Surface-charge equations for a molecule in a dielectric: D-PCM, IEF-PCM and SS(V)PE

A polarizable continuum model (PCM) places a molecule or ion, the solute, in a cavity inside a dielectric. The polarization of the dielectric is represented by an apparent charge density σ on the cavity wall. We derive an equation for σ driven by the normal field of the solute, convert it into equations driven by the solute's potential, and prove that all of them have the same solution.

1. Premises and notation

(a) The cavity is bounded, its wall Γ is a smooth closed surface, and the region outside is connected. The unit normal n points out of the cavity, and ∂ₙ is the derivative along n.

(b) The relative permittivity is 1 inside and a constant ε > 1 outside. The dielectric is linear and isotropic and holds no free charge.

(c) The solute is a fixed charge density ρ, of total charge q, lying strictly inside the cavity.

(d) The fields are static, and potentials vanish at infinity.

Every potential is written as 4πε₀ times its SI value, so a point charge q has the potential q/r. Superscripts − and + mark the inner and outer side of Γ. For real continuous functions on Γ, ⟨u, v⟩ is the surface integral of uv.

Write the total potential as V + W, where V is the potential of ρ in vacuum and W is the reaction potential of the dielectric. By (b) and (c), W is harmonic (it obeys Laplace's equation) on both sides of Γ, and it is continuous across Γ. Define σ by 4πσ = (∂ₙW)⁻ − (∂ₙW)⁺. Then

W(x) = ∫ σ(t)/|x − t| dA(t),   (1)

with t running over Γ. Indeed, the difference of the two sides has no jump in value or normal derivative, so it is harmonic everywhere, and by (d) it is zero.

The electrostatic solvation free energy U is the reversible work done against W while the solute is charged up. Since W grows in proportion to the charge, this work carries a factor 1/2. Inserting (1) and exchanging the integrations gives

U = (1/(8πε₀)) ∫ ρW d³x = ⟨σ, V⟩/(8πε₀).   (2)

2. Three surface operators

For a point s on Γ define

(Su)(s) = ∫ u(t)/|s − t| dA(t),

(Du)(s) = ∫ u(t) n(t)·(s − t)/|s − t|³ dA(t),

(D*u)(s) = ∫ u(t) n(s)·(t − s)/|s − t|³ dA(t).

S gives the potential of a charge layer and D that of a dipole layer. The kernels of D and D* are the normal derivatives of 1/|s − t| at t and at s. Exchanging s and t shows that S is symmetric and that D* is the adjoint of D. A number added to an operator stands for that multiple of the identity.

We use the jump relations of potential theory, valid for continuous densities on a smooth surface. For the charge layer (1),

(∂ₙW)⁻ = (2π + D*)σ,   (∂ₙW)⁺ = (−2π + D*)σ.   (3)

The potential of a dipole layer of density u tends to

(D − 2π)u from inside,   (D + 2π)u from outside.   (4)

3. The dielectric equation, D-PCM

The normal component of the electric displacement is continuous across Γ, and so is ∂ₙV. With (3), this condition reads

∂ₙV + (2π + D*)σ = ε[∂ₙV + (−2π + D*)σ].

Collecting the terms in σ gives [2π(ε + 1) − (ε − 1)D*]σ = (ε − 1)∂ₙV. Division by ε − 1 yields the D-PCM equation

(2πf − D*)σ = ∂ₙV,   f = (ε + 1)/(ε − 1).   (5)

4. The Calderón identities

Let G = 1/|x − t|. If u and G are both harmonic in t throughout a region bounded by Γ, Green's second identity gives

∫ u ∂ₙG dA(t) = ∫ G ∂ₙu dA(t).

The left side is the potential at x of a dipole layer, and the right side is that of a charge layer.

First let u be harmonic inside the cavity and put x outside. Letting x approach Γ and using (4),

S(∂ₙu)⁻ = (2π + D)u.   (6)

Next let u be harmonic outside and vanish at infinity, and put x inside. A distant sphere of radius r contributes nothing in the limit, because the integrands fall at least as 1/r³ while its area grows as r². Letting x approach Γ,

S(∂ₙu)⁺ = −(2π − D)u.   (7)

Apply (6) to W, whose value on Γ is Sσ and whose inner derivative is given by (3). The result is S(2π + D*)σ = (2π + D)Sσ. This holds for the layer potential of any density σ, so

SD* = DS.   (8)

By premise (c), V is harmonic outside the cavity, so (7) applies to it:

S∂ₙV = −(2π − D)V.   (9)

Equation (6) also fixes the total apparent charge Q = ⟨1, σ⟩. Taking u = 1 gives D1 = −2π. Integrating (5) over Γ and using Gauss's law then gives 2π(f + 1)Q = −4πq, that is,

Q = −q(ε − 1)/ε.   (10)

5. IEF-PCM and SS(V)PE

Apply S to both sides of (5) and use (9) on the right:

S(2πf − D*)σ = −(2π − D)V.   (11)

This is the SS(V)PE equation (surface and simulation of volume polarization for electrostatics). Moving S through D* with (8) gives

(2πf − D)Sσ = −(2π − D)V.   (12)

This is the IEF-PCM equation (integral equation formalism). Both are driven by the values of V on Γ, with no normal derivative. By (8) their left sides contain one and the same operator,

K = S(2πf − D*) = (2πf − D)S = 2πfS − (DS + SD*)/2.

The last form shows that K is symmetric.

6. Proof of equivalence

We have shown that (5) implies (11) and (12). For the converse, S must send no nonzero density to zero.

Let I⁻ and I⁺ be the volume integrals of |∇W|² inside and outside the cavity, for the layer potential W of any density σ. Green's first identity and (3) give

I⁻ = ⟨Sσ, (2π + D*)σ⟩,   I⁺ = ⟨Sσ, (2π − D*)σ⟩.

If I⁺ = 0, then W is constant outside and hence zero there. It then vanishes on Γ and, by the maximum principle, inside, so σ = 0. Thus I⁺ > 0 for every nonzero σ, and combining the two integrals gives

⟨σ, Sσ⟩ = (I⁺ + I⁻)/(4π) > 0,

⟨σ, Kσ⟩ = [(f + 1)I⁺ + (f − 1)I⁻]/2 > 0 for f ≥ 1.   (13)

By (9), equation (11) can be written S[(2πf − D*)σ − ∂ₙV] = 0. The first inequality forces the bracket to vanish, which is (5).

The second inequality shows that (2πf − D*)σ = 0 has no nonzero solution. On a smooth surface D and D* are compact operators, so by the Fredholm alternative both 2πf − D* and its adjoint 2πf − D are invertible for f ≥ 1. Under premises (a) to (d), therefore, D-PCM, SS(V)PE and IEF-PCM share a single solution σ and, by (2), a single energy.

Premise (c) is needed for this conclusion. Suppose that some solute charge lies beyond Γ and contributes V′ to V. Since V′ is harmonic inside, it obeys (6), and the right side of (9) gains the term 4πV′. The solution of (5) then exceeds that of (12) by a density δσ with Kδσ = 4πV′.

7. Two-step form and conductor limit

Define Φ = −Sσ, the negative of the reaction potential on Γ. Equation (12) splits into two successive problems:

(2πf − D)Φ = (2π − D)V,   then   Sσ = −Φ.   (14)

This is the ddPCM form (dd for domain decomposition). The permittivity enters the first step and is absent from the second.

Writing 2π − D = (2πf − D) − 2π(f − 1) and using f − 1 = 2/(ε − 1), the first step becomes

Φ = V − [4π/(ε − 1)] (2πf − D)⁻¹V.

As ε → ∞, f → 1. The inverse stays bounded because it exists at f = 1 as well. Hence Φ → V, and (14) reduces to

Sσ = −V.   (15)

The total potential on Γ is now zero, as on a grounded conductor. This is the equation of the conductor-like screening model, COSMO. We define scaled COSMO at finite ε by multiplying the solution of (15) by (ε − 1)/ε, which restores the total charge (10).

8. Spherical cavity

On a sphere of radius a, n(t)·(s − t) = −|s − t|²/(2a), so D = D* = −S/(2a). The Legendre expansion of 1/|s − t| gives

SPₗ = [4πa/(2l + 1)]Pₗ,   DPₗ = D*Pₗ = −[2π/(2l + 1)]Pₗ,

where Pₗ = Pₗ(cos θ) is the Legendre polynomial of degree l.

Put a point charge q on the polar axis at a distance d < a from the centre, and let ξ = d/a. On Γ the coefficients of Pₗ in V and ∂ₙV are

Vₗ = (q/a)ξˡ,   (∂ₙV)ₗ = −(l + 1)(q/a²)ξˡ.

The D-PCM equation (5) gives

σₗ = −(q/a²)ξˡ (l + 1)(2l + 1)/(2π[(2l + 1)f + 1]).   (16)

The first step of (14) gives Φₗ = gₗVₗ, with

gₗ = 2(l + 1)/[(2l + 1)f + 1] = (ε − 1)/[ε + l/(l + 1)].

The second step gives σₗ = −(2l + 1)gₗVₗ/(4πa), which is (16) again. Using ⟨Pₗ, Pₗ⟩ = 4πa²/(2l + 1) and orthogonality in (2),

U = −U₀ Σ gₗξ²ˡ,   U₀ = q²/(8πε₀a),   (17)

where the sum starts at l = 0. For a centred charge this is the Born energy, −U₀(ε − 1)/ε. In the conductor limit every gₗ is 1, and U = −U₀/(1 − ξ²).

9. Illustration: Li⁺ in water

Model a Li⁺ contaminant in rinse water as a point charge q = +e, with an assumed cavity radius a = 0.2 nm and an assumed permittivity ε = 80. The results belong to this model. Here f = 1.0253 and U₀ = 3.600 eV.

With the ion at the centre, the wall carries the charge Q = −0.9875 e, spread uniformly at −1.96 e/nm². The reaction potential in the cavity, in SI units, is −7.110 V, and U = −3.555 eV.

Now move the ion off centre by an assumed distance d = 0.1 nm, so that ξ = 0.50 and terms with l ≥ 1 contribute. By (10), Q is unchanged. Solving each equation term by term through l = 30 and inserting σ in (2) gives:

D-PCM, equation (5): U = −4.732 eV
SS(V)PE and IEF-PCM, equations (11) and (12): U = −4.732 eV
Two-step form, equation (14): U = −4.732 eV
Conductor limit, equation (15): U = −4.800 eV
Scaled COSMO: U = −4.740 eV

The first three results coincide, as section 6 requires. The conductor limit exceeds them in magnitude by 1.4 %, because it replaces each gₗ < 1 by 1. Scaled COSMO replaces each gₗ by g₀ = 0.9875. Since gₗ decreases with l, starting with g₁ = 0.9814, scaled COSMO reproduces the energy of the centred ion and overestimates the magnitude for the displaced ion by 0.17 %.

The permittivity ε is varied in the figure, which shows by how much the conductor limit and scaled COSMO overestimate the magnitude of the dielectric energy (17), with the ion held at ξ = 0.50. Both errors fall roughly as 1/ε at large ε, so both approximations are much better in water than in a weakly polar medium. Scaling by (ε − 1)/ε reduces the error by about an order of magnitude throughout, but does not remove it, because it corrects only the l = 0 term exactly.

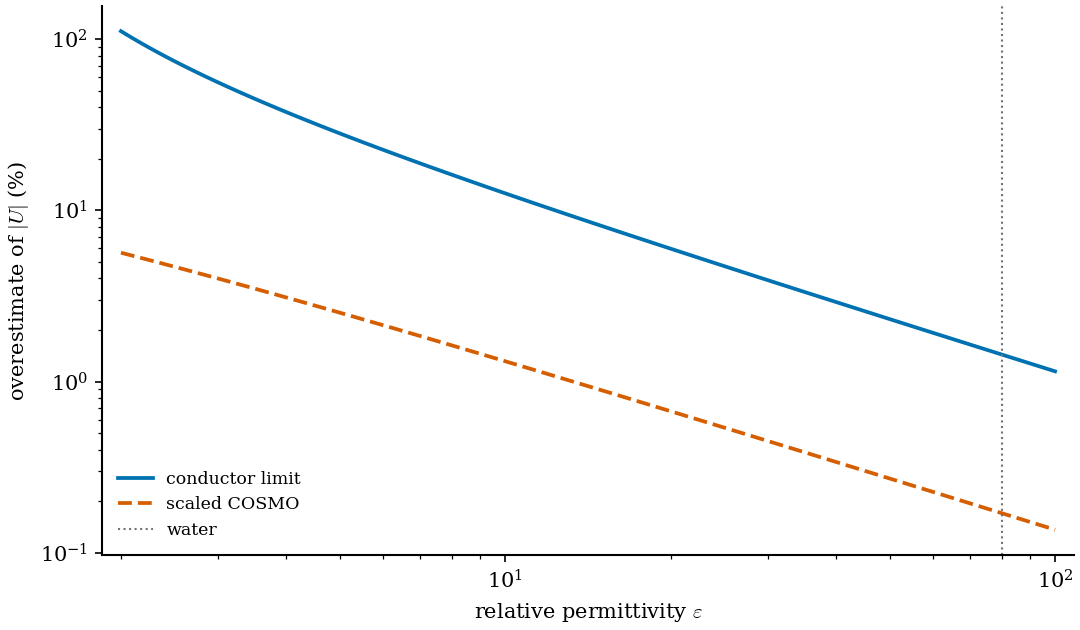

